# In-plane flexural modes of a thin ring

A free, thin ring that bends in its own plane without stretching has the angular frequencies

$$
\omega_n^2=\frac{n^2(n^2-1)^2}{n^2+1}\,\frac{EI}{\rho A R^4},\qquad n=2,3,\dots
$$

where $n$ is the number of wavelengths around the circumference. Each frequency belongs to two independent mode shapes. We derive this from the strain and the energy of the ring, reduce each mode to a mass and a spring, and evaluate the $n=2$ pair for a model ring gyroscope.

## Conventions and premises

The undeformed centreline is a circle of radius $R$. The cross-section is a rectangle of radial width $b$ and of height $h$ along the ring axis. The coordinate $z$, with $-b/2\le z\le b/2$, measures radial distance outward from the centreline. The area of the section and its second moment for in-plane bending are

$$
A=bh,\qquad I=\int z^2\,dA=\frac{hb^3}{12}.
$$

The polar angle $\theta$ increases counterclockwise and labels the material cross-sections. A prime means $\partial/\partial\theta$ and a dot means $\partial/\partial t$. The radial and tangential unit vectors obey $\mathbf e_r'=\mathbf e_\theta$ and $\mathbf e_\theta'=-\mathbf e_r$. The centreline has a radial displacement $w(\theta,t)$, positive outward, and a tangential displacement $v(\theta,t)$, positive towards increasing $\theta$. The ring is closed, so both have period $2\pi$.

The premises are:

1. **Perfect elastic ring.** The section is the same at every $\theta$. The material is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and density $\rho$. Each circumferential fibre is in uniaxial stress.
2. **Small motion.** Strains and rotations are much smaller than 1 and are kept to first order in $v$ and $w$.
3. **Euler–Bernoulli kinematics.** Cross-sections move as rigid planes that stay normal to the centreline.
4. **Thin ring.** We take $nb\ll R$ and keep the bending stiffness to leading order in $b/R$. The mass, $\rho A$ per unit length, is placed on the centreline, so the rotary inertia of the sections is left out.
5. **Inextensional centreline.** Every element of the centreline keeps its length.
6. **Free ring.** There are no supports, prestress, damping or electrical forces, and the frame of reference is inertial.

## Step 1: stretch and rotation of the centreline

A point of the deformed centreline lies at $\mathbf r=(R+w)\,\mathbf e_r+v\,\mathbf e_\theta$. Differentiating both the components and the unit vectors gives the tangent vector

$$
\mathbf r'=(w'-v)\,\mathbf e_r+(R+w+v')\,\mathbf e_\theta .
$$

The radial component enters the length of this vector at second order, so to first order $|\mathbf r'|=R+w+v'$. The undeformed value is $R$, and the strain of the centreline is therefore

$$
\varepsilon=\frac{w+v'}{R}. \tag{1}
$$

To the same order the unit tangent is $\mathbf e_\theta+[(w'-v)/R]\,\mathbf e_r$. A small counterclockwise rotation by $\varphi$ turns $\mathbf e_\theta$ into $\mathbf e_\theta-\varphi\,\mathbf e_r$. Comparing the two expressions gives the rotation of the tangent,

$$
\varphi=\frac{v-w'}{R}. \tag{2}
$$

By premise 3 the cross-section turns through the same angle.

## Step 2: strain of a fibre

When the section turns by $\varphi$, a point at offset $z$ gains a tangential displacement $z\varphi$. The fibre through that point is thus a circle of radius $R+z$ with radial displacement $w$ and tangential displacement $v+z\varphi$. Applying (1) to this circle gives its strain,

$$
\varepsilon_f(z)=\frac{w+v'+z\varphi'}{R+z}=\frac{R\varepsilon+z\varphi'}{R+z}.
$$

Equations (1) and (2) give $\varphi'=\varepsilon-(w+w'')/R$. Substituting this separates the strain into a uniform stretch and a bending part:

$$
\varepsilon_f(z)=\varepsilon-\frac{z}{R+z}\,\frac{w+w''}{R}. \tag{3}
$$

## Step 3: elastic and kinetic energy

In uniaxial stress the elastic energy per unit volume is $E\varepsilon_f^2/2$, and the volume element is $(R+z)\,dA\,d\theta$. On squaring (3) and multiplying by $R+z$, the cross term becomes proportional to $z$. It integrates to zero over the section because $\int z\,dA=0$. The two remaining terms are

$$
U=\frac{EAR}{2}\int_0^{2\pi}\varepsilon^2\,d\theta+\frac{EJ}{2R^2}\int_0^{2\pi}(w+w'')^2\,d\theta,
\qquad J=\int\frac{z^2}{R+z}\,dA .
$$

Expand $1/(R+z)$ in powers of $z/R$. The odd powers drop out of the integral, leaving

$$
J=\frac{I}{R}\left[1+\frac{3b^2}{20R^2}+O\!\left(\frac{b^4}{R^4}\right)\right].
$$

Premise 4 sets $J=I/R$, so that

$$
U=\frac{EA}{2R}\int_0^{2\pi}(w+v')^2\,d\theta+\frac{EI}{2R^3}\int_0^{2\pi}(w+w'')^2\,d\theta . \tag{4}
$$

An element of the centreline carries the mass $\rho AR\,d\theta$ and moves both radially and tangentially. The kinetic energy is

$$
T=\frac{\rho AR}{2}\int_0^{2\pi}\left(\dot w^2+\dot v^2\right)d\theta . \tag{5}
$$

## Step 4: the constraint and the equation of motion

Premise 5 requires $\varepsilon=0$, which by (1) means

$$
w=-v'. \tag{6}
$$

The single field $v$ now describes the motion, and every smooth periodic $v$ is admissible. The first term of (4) vanishes, and the energies become

$$
T=\frac{\rho AR}{2}\int_0^{2\pi}\left[\dot v^2+(\dot v')^2\right]d\theta,\qquad
U=\frac{EI}{2R^3}\int_0^{2\pi}(v'+v''')^2\,d\theta . \tag{7}
$$

The free ring is conservative, so Hamilton's principle applies: $\delta\int(T-U)\,dt=0$ for every periodic variation $\delta v$ that vanishes at the initial and final times. Integration by parts produces no boundary terms, in $t$ because $\delta v$ vanishes at the ends and in $\theta$ because all fields are periodic.

In the kinetic term we integrate by parts once in $t$, and the second contribution once more in $\theta$:

$$
\delta\!\int T\,dt=\rho AR\iint\left(\dot v\,\delta\dot v+\dot v'\,\delta\dot v'\right)d\theta\,dt
=-\rho AR\iint\left(\ddot v-\ddot v''\right)\delta v\,d\theta\,dt .
$$

In the elastic term, moving one derivative off $\delta v'$ and three off $\delta v'''$ gives a minus sign in each case:

$$
\delta U=\frac{EI}{R^3}\int_0^{2\pi}(v'+v''')(\delta v'+\delta v''')\,d\theta
=-\frac{EI}{R^3}\int_0^{2\pi}\left(v''+2v^{(4)}+v^{(6)}\right)\delta v\,d\theta .
$$

Here $v^{(k)}$ is the $k$-th derivative with respect to $\theta$. Since $\delta v$ is arbitrary, its total coefficient must vanish:

$$
\ddot v-\ddot v''=\omega_*^2\left(v^{(6)}+2v^{(4)}+v''\right),\qquad
\omega_*^2=\frac{EI}{\rho AR^4}. \tag{8}
$$

## Step 5: the frequencies

Equation (8) has constant coefficients and contains even derivatives in $\theta$ alone. It is therefore solved by $v\propto\sin n\theta\,\cos\omega t$ and by $v\propto\cos n\theta\,\cos\omega t$, where periodicity makes $n$ an integer, which we take non-negative. Each pair of angular derivatives gives a factor $-n^2$, and the pair of time derivatives gives $-\omega^2$. For either shape,

$$
-\omega^2(1+n^2)=\omega_*^2\left(-n^6+2n^4-n^2\right)=-\omega_*^2\,n^2(n^2-1)^2 .
$$

Dividing by $-(1+n^2)$ gives the result, valid under premises 1 to 6:

$$
\boxed{\;\omega_n^2=\frac{n^2(n^2-1)^2}{n^2+1}\,\frac{EI}{\rho AR^4}\;} \tag{9}
$$

These sines and cosines form a complete set of periodic functions, so the model has no further modes.

## Step 6: mode shapes and the reduced model

Write the general motion as a Fourier series for $v$, and obtain $w$ from (6):

$$
v=v_0+\sum_{n\ge1}\frac{-q_{cn}\sin n\theta+q_{sn}\cos n\theta}{n},\qquad
w=\sum_{n\ge1}\left(q_{cn}\cos n\theta+q_{sn}\sin n\theta\right). \tag{10}
$$

With this normalisation, each coordinate $q_{cn}(t)$ or $q_{sn}(t)$ is the radial displacement at an antinode of its shape. The tangential amplitude is $1/n$ times the radial one.

The two lowest values of $n$ give zero frequency in (9), and they describe rigid motions. For $n=0$, a constant $v_0$ with $w=0$ rotates the ring by the angle $v_0/R$. For $n=1$, the displacement $q_{c1}(\cos\theta\,\mathbf e_r-\sin\theta\,\mathbf e_\theta)$ is a uniform translation along the direction $\theta=0$, and $q_{s1}$ gives the translation perpendicular to it. The flexural modes therefore start at $n=2$.

Insert (10) into (7). Products of different trigonometric functions integrate to zero, and each $\sin^2 n\theta$ or $\cos^2 n\theta$ integrates to $\pi$. With the ring mass $M=2\pi\rho AR$,

$$
T=\frac{M}{2}\dot v_0^2+\sum_{n\ge1}\frac{m_n}{2}\left(\dot q_{cn}^2+\dot q_{sn}^2\right),\qquad
U=\sum_{n\ge2}\frac{k_n}{2}\left(q_{cn}^2+q_{sn}^2\right),
$$

where the modal mass and stiffness are

$$
m_n=\frac{M}{2}\left(1+\frac1{n^2}\right),\qquad
k_n=\frac{\pi EI}{R^3}\,(n^2-1)^2 . \tag{11}
$$

Each coordinate is an independent oscillator, $m_n\ddot q+k_nq=0$, and $k_n/m_n$ reproduces (9). The factor $(n^2-1)^2$ comes from the bending term $w+w''$. The factor $n^2/(n^2+1)$ comes from the inertia, since the tangential motion carries the fraction $1/(n^2+1)$ of the kinetic energy.

## Step 7: double degeneracy

The coordinates $q_{cn}$ and $q_{sn}$ have the same mass and stiffness, hence the same frequency. For $n\ge2$ both $(n^2-1)^2$ and $n^2/(n^2+1)$ increase strictly with $n$, so different $n$ cannot share a frequency. Each flexural frequency is thus doubly degenerate.

Choosing $q_{cn}=Q\cos n\alpha$ and $q_{sn}=Q\sin n\alpha$ in (10) gives

$$
w=Q\cos n(\theta-\alpha),\qquad v=-\frac{Q}{n}\sin n(\theta-\alpha).
$$

This is the cosine shape turned through an arbitrary angle $\alpha$, so a standing wave of any orientation is a mode. The sine shape is the case $\alpha=\pi/(2n)$.

To see the role of the perfect ring in premise 1, attach a point mass $\delta m\ll M$ to the centreline at $\theta=0$. In first-order degenerate perturbation theory we need the added kinetic energy within the pair. At $\theta=0$ the pair has $w=q_{cn}$ and $v=q_{sn}/n$, so the addition is $\tfrac12\delta m\,(\dot q_{cn}^2+\dot q_{sn}^2/n^2)$, which is already diagonal. The cosine mode falls in frequency by the fraction $\delta m/(2m_n)$ and the sine mode by $\delta m/(2n^2m_n)$. With (11), the pair splits by

$$
\frac{\omega_{sn}-\omega_{cn}}{\omega_n}=\frac{n^2-1}{n^2+1}\,\frac{\delta m}{M}. \tag{12}
$$

## Step 8: the effect of letting the centreline stretch

We now drop premise 5 and keep the others. Take $w=W(t)\cos n\theta$ and $v=-V(t)\sin n\theta$ with independent amplitudes and $n\ge2$, and define

$$
s=\frac{I}{AR^2}=\frac{b^2}{12R^2},\qquad g=(n^2-1)^2,\qquad \lambda=\frac{\rho R^2\omega^2}{E}.
$$

The energies (4) and (5) become

$$
U=\frac{\pi EA}{2R}\left[(W-nV)^2+sgW^2\right],\qquad
T=\frac{\pi\rho AR}{2}\left(\dot W^2+\dot V^2\right).
$$

For harmonic motion, Lagrange's equations read

$$
(1+sg-\lambda)W-nV=0,\qquad -nW+(n^2-\lambda)V=0 .
$$

A nonzero solution requires a vanishing determinant:

$$
\lambda^2-(1+n^2+sg)\,\lambda+sn^2g=0 .
$$

At $s=0$ the roots are $0$ and $1+n^2$. To follow the lower one, put $\lambda=\lambda_1s+\lambda_2s^2+\dots$ The terms of order $s$ give $\lambda_1=n^2g/(n^2+1)$. Those of order $s^2$ give $\lambda_2=\lambda_1(\lambda_1-g)/(n^2+1)=-\lambda_1g/(n^2+1)^2$. Since $\omega^2=\omega_*^2\lambda/s$,

$$
\omega^2=\omega_n^2\left[1-\left(\frac{n^2-1}{n^2+1}\right)^2s+O(s^2)\right]. \tag{13}
$$

The second Lagrange equation gives the stretch amplitude $W-nV=-\lambda W/(n^2-\lambda)$, which is of order $sW$. At fixed $n$, both the constraint (6) and the frequency (9) are therefore the limit of the lower branch as $b/R\to0$.

## Numerical illustration: the n = 2 pair of a ring gyroscope

Consider a model of a polysilicon gyroscope ring of radius $R$ = 500 µm, treated as free, isotropic and at rest. We assume a width $b$ = 10 µm, a height $h$ = 20 µm, a modulus $E$ = 160 GPa and a density $\rho$ = 2300 kg/m³. These are round model parameters, and the results below belong to the model.

We take $q_{c2}$ as the drive coordinate and $q_{s2}$ as the sense coordinate. The two shapes are turned by $\pi/4$ relative to each other, so the radial antinodes of the sense shape lie at the radial nodes of the drive shape. For $n=2$, equations (9) and (11) give

$$
m_2=\frac58M,\qquad k_2=\frac{9\pi EI}{R^3},\qquad
f_2=\frac{\omega_2}{2\pi}=\frac{1}{2\pi}\sqrt{\frac35}\;\frac{b}{R^2}\sqrt{\frac{E}{\rho}} .
$$

The height cancels from the frequency because $I/A=b^2/12$.

The frequencies $f_n=\omega_n/2\pi$ from (9) are plotted for $n=2$, 3 and 4 against the width $b$, at fixed $R$ = 500 µm, $E$ = 160 GPa and $\rho$ = 2300 kg/m³, with the model ring marked at $b$ = 10 µm. Each is proportional to $b$, so the lines are parallel on the logarithmic axes and the frequency ratios do not depend on the width. The lower root of Step 8 for $n=2$, which lets the centreline stretch, cannot be told apart from the inextensional line on this scale.

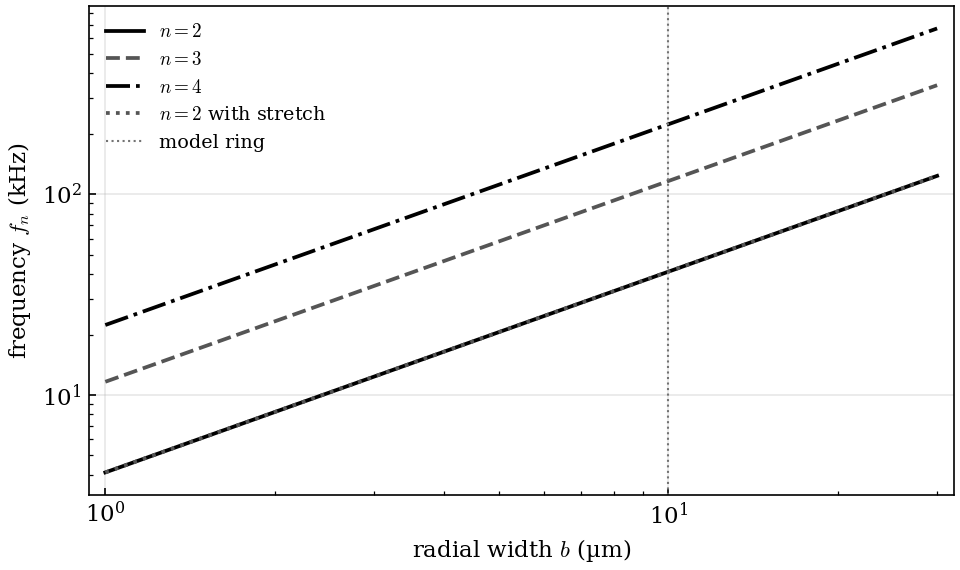

| Quantity | Value |
|---|---|
| Section area $A$ | 200 µm² |
| Second moment $I$ | 1670 µm⁴ |
| Ring mass $M$ | 1.45 × 10⁻⁹ kg |
| Modal mass $m_2$ | 9.03 × 10⁻¹⁰ kg |
| Modal stiffness $k_2$ | 60.3 N/m |
| Angular frequency $\omega_2$ | 2.58 × 10⁵ rad/s |
| Frequency $f_2$ | 41.1 kHz |
| Next flexural frequency $f_3=2\sqrt2\,f_2$ | 116 kHz |

At an assumed drive amplitude $Q$ = 1 µm, the ring stores the energy $k_2Q^2/2$ = 3.02 × 10⁻¹¹ J. By (3), the peak fibre strain to leading order in $b/R$ is $3bQ/(2R^2)$ = 6.00 × 10⁻⁵. By (2), the peak rotation is $3Q/(2R)$ = 0.00300. Both are much smaller than 1, as premise 2 requires, and $2b/R$ = 0.040 meets premise 4. With $s$ = 3.33 × 10⁻⁵, equation (13) shows that letting the centreline stretch lowers $f_2$ by the fraction $9s/50$ = 6.0 × 10⁻⁶.

In the perfect model ring, the drive and sense modes share the frequency $f_2$ = **41.1 kHz**. An assumed point mass with $\delta m/M$ = 0.0001 separates them, according to (12), by $\tfrac35 f_2\,\delta m/M$ = 2.47 Hz.